A silicon slab 220 nm thick lies in oxide and guides light of 1310 nm in its fundamental TE mode. If the core amplifies a plane wave at the rate $g$, the mode grows at $Gg$. Weak gain is a small imaginary change of the core index $n_1$, so $G$ is the slope $\partial n_{\rm eff}/\partial n_1$, where $n_{\rm eff}$ is the effective index of the mode. Nasrin and Tomasi have solved the mode equation, with rough indices, for real steps up and down from $n_1=3.50$, halving the step each time.

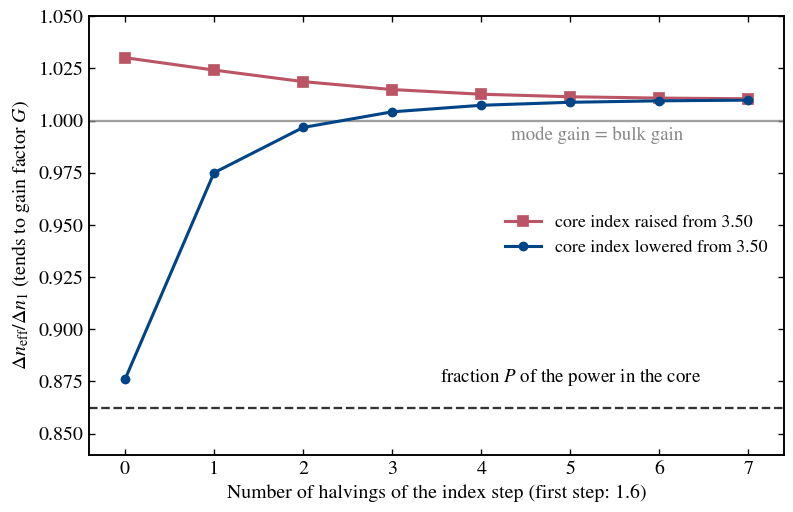

**Tomasi:** The dashed line is the answer. Only light in the core is amplified, so $G$ must be the core's share of the power, $P$. The first blue point nearly sits on it. The red points lie above one because the steps are crude.

**Nasrin:** I say the figure puts $G$ above one.

**Tomasi:** Then the mode would gain more than if all its light were in the core. And red is falling. Give it smaller steps and it will keep falling.

**Nasrin:** Follow blue as the steps shrink. Which way does it go?

**Tomasi:** Up, away from the dashed line. And it crosses the grey one.

**Nasrin:** Look at the first blue point past the crossing. The step there is $1.6/2^3=0.2$. Lower the core index by that much, and the effective index drops by more. From there blue still climbs while red comes down to meet it. The slope is caught between them, and both are above grey.

**Tomasi:** All right, the limit is above one. But where does the extra energy come from? A share can't exceed the whole.

**Nasrin:** $G$ isn't a share. The medium supplies power according to the local $|E|^2$. For the same field, the mode carries less power along the slab than a plane wave in bulk silicon would, by the ratio $n_{\rm eff}/n_1$. The same supply is then a larger fraction of what is carried:

$$G=\frac{n_1}{n_{\rm eff}}\,P .$$

**Tomasi:** So the distance between the dashed line and the meeting point measures the effective index?

**Nasrin:** Their ratio does. Divide the upper height by the lower.

**Tomasi:** About 1.17. So $n_{\rm eff}\approx3.50/1.17\approx2.99$, well below the core index. My bookkeeping left out that factor.

**Nasrin:** It holds for TE modes; TM fields jump at the interfaces and need their own calculation. And silicon has no useful gain of this kind at 1310 nm, but doped silicon absorbs, and the same $G$ applies to the loss.

**Tomasi:** Then using $P$ would have made my estimate of the mode's absorption about 15 % too small.